**Student:** For electrons among fixed scatterers, two-body collisions give the Boltzmann mobility. Three-body events should add a correction proportional to the scatterer density $n$, four-body events one proportional to $n^2$. Where could a logarithm come from?

**Lecturer:** From paths that meet the same scatterer twice. Let us build a model in which we can sum them. Take independent degenerate electrons of charge $-e$ and band mass $m$, moving classically at the Fermi speed $v$ in three dimensions. The scatterers are hard spheres of radius $a$, placed independently. A deflection $\theta$ belongs to the impact parameter $a\cos(\theta/2)$, so the differential cross-section is $a^2/4$ in every direction. Define

$$\sigma=\pi a^2,\qquad \nu=nv\sigma,\qquad \ell=v/\nu,\qquad \rho=na^3 .$$

Let $P$ replace a function of the direction $\hat{\mathbf v}$ by its angular average $\langle\cdot\rangle$. One scatterer acts through $T=v\sigma(P-1)$: the first term supplies the deflected paths, and the second removes those that would have gone straight on.

Linear response gives the mobility $\mu=(e/m)\,C(0)$, where $C(z)$ is the Laplace transform of the normalised velocity autocorrelation function. Write

$$C(z)=\frac{1}{z+\nu[1+\Delta(z)]},\qquad \frac{\mu_0}{\mu}=1+\Delta(0),\qquad \mu_0=\frac{e}{m\nu}.$$

Since $T\hat{\mathbf v}=-v\sigma\hat{\mathbf v}$, Boltzmann's collision operator $nT$ gives $\Delta=0$.

**Student:** So far you have just named the correction. What is it?

**Lecturer:** Two more premises fix it. First, I add to $nT$ one kind of sequence, the *ring*: the electron meets a scatterer, is deflected at least once by others according to the Boltzmann equation, and meets the first again. Second, each encounter takes place at the sphere's centre, and the size survives as a cutoff $k<K=\kappa/a$ on wave numbers, with $\kappa$ a constant.

With $p=z+\nu$, the propagators for an undeflected flight and for the full Boltzmann motion are

$$G_0=\frac{1}{p+i\mathbf k\cdot\mathbf v},\qquad G=\left(G_0^{-1}-\nu P\right)^{-1}.$$

Integrating over $\mathbf k$ puts the end of the path at its start. The decay rate of the velocity is minus the eigenvalue of the collision operator on $\hat{\mathbf v}$, so

$$\nu\Delta=-n\int_{k<K}\frac{d^3k}{(2\pi)^3}\sum_{i}\left\langle \hat v_i\,T\,(G-G_0)\,T\,\hat v_i\right\rangle .$$

**Student:** That operator acts on infinitely many angular functions. How is this a small model?

**Lecturer:** $P$ has rank one, so two functions suffice: $1$ and $\xi=\hat{\mathbf k}\cdot\hat{\mathbf v}$, the density and the longitudinal current. Their averages with $G_0$ are

$$g=\langle G_0\rangle=\frac{\arctan(vk/p)}{vk},\qquad h=\langle \xi G_0\rangle=\frac{1-pg}{ivk}.$$

The intermediate deflections form a geometric series,

$$G-G_0=\frac{\nu\,G_0PG_0}{1-\nu g}.$$

Each $T$ gives a factor $-v\sigma$. The components of $\hat{\mathbf v}$ transverse to $\mathbf k$ average to zero, and the longitudinal one gives $h^2$, which is negative. Hence

$$\Delta(z)=\frac{n\sigma^2}{2\pi^2}\int_0^K dk\,\frac{(1-pg)^2}{1-\nu g}.\tag{1}$$

**Student:** Then I expand (1) in $n$ and have my power series.

**Lecturer:** Do it at fixed $z$, which is the binary-collision expansion, and read $t=1/z$ as the observation time. Put $x=vkt$ and $w=\nu t$, and define the collision time $\tau_c=1/(Kv)$. The integrand becomes

$$F=1-(2+w)A+\frac{A^2}{1-wA},\qquad A=\frac1x\arctan\frac{x}{1+w}.$$

Write $F=\sum_j w^jf_j(x)$. Term $j$ contributes to the rate $\nu\Delta$ at order $n^{j+2}$, so it involves $j+2$ scatterers and the electron: $s=j+3$ bodies. Its share of $\Delta$ is

$$\Delta_s=\frac{\pi}{2}\rho^2\,(\nu t)^{s-4}\int_0^{t/\tau_c}f_{s-3}(x)\,dx .$$

Every $f_j$ is finite at $x=0$. At large $x$, order by order in $w$,

$$F=1-\frac{(2+w)\pi}{2x}+O(x^{-2}).$$

Thus $f_0\to1$ and $f_1\simeq-\pi/(2x)$, while the higher $f_j$ have convergent integrals. For $t\gg\tau_c$,

$$\Delta_3\to\frac{\kappa\rho}{2},\qquad \Delta_4\simeq-\frac{\pi^2}{4}\rho^2\ln\frac{t}{\tau_c},\qquad \Delta_5\simeq\frac{\pi}{2}J\rho^2\,\nu t,$$

where $J=\int_0^\infty f_2\,dx$ has the value 0.542. Your three-body term has a limit. The four-body term diverges logarithmically, and the five-body term linearly.

**Student:** But the mobility needs $t\to\infty$. Your model has no answer.

**Lecturer:** The series has none, because its parameter is $\nu t$. Expanding $p=z+\nu$ in powers of $\nu$ removed the damping that ends a flight after a mean free time. Set $z=0$ in (1) without expanding.

**Student:** Then $p=\nu$, and the denominator $1-\nu g$ vanishes as $k\to0$. You have traded one divergence for another.

**Lecturer:** The numerator is now the square of that denominator, so

$$\Delta(0)=\frac{n\sigma^2}{2\pi^2}\int_0^K\left(1-\frac{\arctan k\ell}{k\ell}\right)dk .$$

The integrand is bounded and positive: the rings lower the mobility by a finite amount.

Define the inverse tangent integral $\mathrm{Ti}_2(X)=\int_0^X(\arctan y)\,dy/y$. For $X>0$ we have $\arctan X+\arctan(1/X)=\pi/2$, so the difference $\mathrm{Ti}_2(X)-\mathrm{Ti}_2(1/X)$ has derivative $\pi/(2X)$. It vanishes at $X=1$ and therefore equals $(\pi/2)\ln X$. With $X=K\ell=\kappa/(\pi\rho)$ we get the closed form

$$\boxed{\frac{\mu_0}{\mu}=1+\frac{\kappa}{2}\rho+\frac{\pi^2}{4}\rho^2\ln\frac{\pi\rho}{\kappa}-\frac{\pi}{2}\rho^2\,\mathrm{Ti}_2\!\left(\frac{\pi\rho}{\kappa}\right)}\tag{2}$$

For $\pi\rho<\kappa$ the last term is a power series beginning with $-\pi^2\rho^3/(2\kappa)$. Since $1/(\nu\tau_c)=K\ell$, the logarithmic term is the divergent $\Delta_4$ with $t$ replaced by the mean free time $1/\nu$.

**Student:** You put in $\kappa$ by hand. Could another choice remove the logarithm?

**Lecturer:** No. Changing $\kappa$ changes the coefficients of $\rho$, $\rho^2$ and the higher powers, but $\rho^2\ln\rho$ keeps its coefficient $\pi^2/4$. For every fixed $\kappa$, the ratio $[\Delta(0)-\kappa\rho/2]/\rho^2$ diverges as $\rho\to0$, so the mobility has no Taylor series in the density.

**Student:** How much does that term weigh against the linear one?

**Lecturer:** Take a model semiconductor with impenetrable inclusions. Assume a radius of 10 nm, a band mass of 0.1 electron masses, a Fermi speed of 10⁶ m/s and $\kappa$ = 1. The terms of (2) are then:

| $n$ (cm⁻³) | $\rho$ | linear term | logarithmic term | last term | sum $\Delta(0)$ |
|---|---|---|---|---|---|
| 10¹⁵ | 0.00100 | 5.00 × 10⁻⁴ | −1.42 × 10⁻⁵ | −4.93 × 10⁻⁹ | 4.86 × 10⁻⁴ |
| 10¹⁶ | 0.0100 | 0.00500 | −8.54 × 10⁻⁴ | −4.93 × 10⁻⁶ | 0.00414 |
| 10¹⁷ | 0.100 | 0.0500 | −0.0286 | −0.00488 | 0.0165 |

In the last row the logarithm cancels more than half of the linear term. There the mean free path is 31.8 nm, and the model's mobility falls from $\mu_0$ = 560 cm²/(V s) to $\mu$ = 551 cm²/(V s). Stopping at the linear term would give 533 cm²/(V s).

Compare the full $\Delta(0)$ of (2) with the linear term alone and with the sum of the linear and logarithmic terms, plotted against $\rho$ for $\kappa$ = 1. The three agree as $\rho\to0$, but the full correction soon bends below the straight line and is nearly flat by $\rho$ = 0.10, the last row of the table. The logarithm accounts for most of the gap up to there; at higher densities the last term of (2) matters more and more.

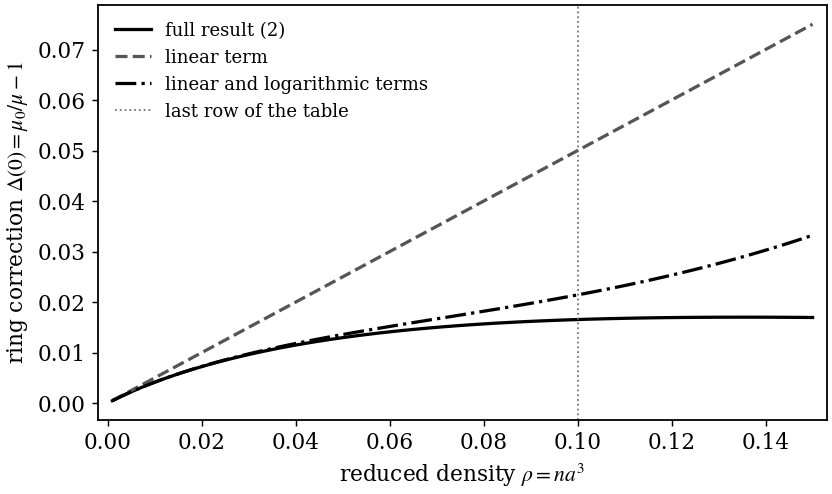

**Student:** That may be an accident of isotropic scattering in three dimensions. What is the general statement?

**Lecturer:** Count powers in $d$ dimensions. An $s$-body ring has $s-2$ intermediate collisions and $s-1$ flights. For $1/(vt)\ll k\ll1/a$, each undamped flight scales as $1/(vk)$, and the volume element is $k^{d-1}dk$. Provided the angular coefficient does not vanish,

$$\Delta_s\propto n^{s-2}\int_{1/(vt)}^{1/a}k^{\,d-s}\,dk .$$

This stays finite for $s<d+1$, is logarithmic at $s=d+1$, and grows as $(t/\tau_c)^{s-d-1}$ for $s>d+1$. Cutting it at $t=1/\nu\propto1/n$ turns the logarithmic term into $n^{d-1}\ln n$, and each higher term into order $n^{d-1}$. For $d=3$ the counting reproduces our $\Delta_3$, $\Delta_4$ and $\Delta_5$, and the form $1+c_1n+c_2'\,n^2\ln n$ of the leading terms in (2).

**Student:** Then for discs in a plane the logarithm should appear with a single intermediate collision. Can you get its coefficient?

**Lecturer:** Yes, in real space. A disc of radius $a$ has the differential cross-section $(a/2)\sin(\theta/2)$ for $0<\theta<2\pi$. Its total cross-section is $2a$, so $\ell=1/(2na)$, with $n$ now an areal density. Weighting with $1-\cos\theta$ gives the transport cross-section $\sigma_{\rm tr}=8a/3$, and $T\hat{\mathbf v}=-v\sigma_{\rm tr}\hat{\mathbf v}$.

An electron leaving the first disc is turned back between distances $r$ and $r+dr$, into a fan $d\theta$ around $\theta=\pi$, with probability $n\,(a/2)\,dr\,d\theta$. Back at the first disc the fan has width $r\,d\theta$, so it contributes a time-integrated density $na\,dr/(2vr)$. The returning velocity is reversed, which cancels the minus sign in the ring formula. Integrating from $a$ to $\ell$, the decay rate gains

$$n\,(v\sigma_{\rm tr})^2\,\frac{na}{2v}\,\ln\frac{\ell}{a}.$$

Divide by the Boltzmann rate $nv\sigma_{\rm tr}$. The diffusion coefficient $D=v^2C(0)/2$ and its Boltzmann value $D_0$ then obey, to logarithmic accuracy,

$$\frac{D_0}{D}=1-\frac43\,na^2\ln(na^2)+\dots$$

This is the case $d=2$ of $n^{d-1}\ln n$, and it rests on the same premises as (2): classical flights, independently placed fixed scatterers and single rings.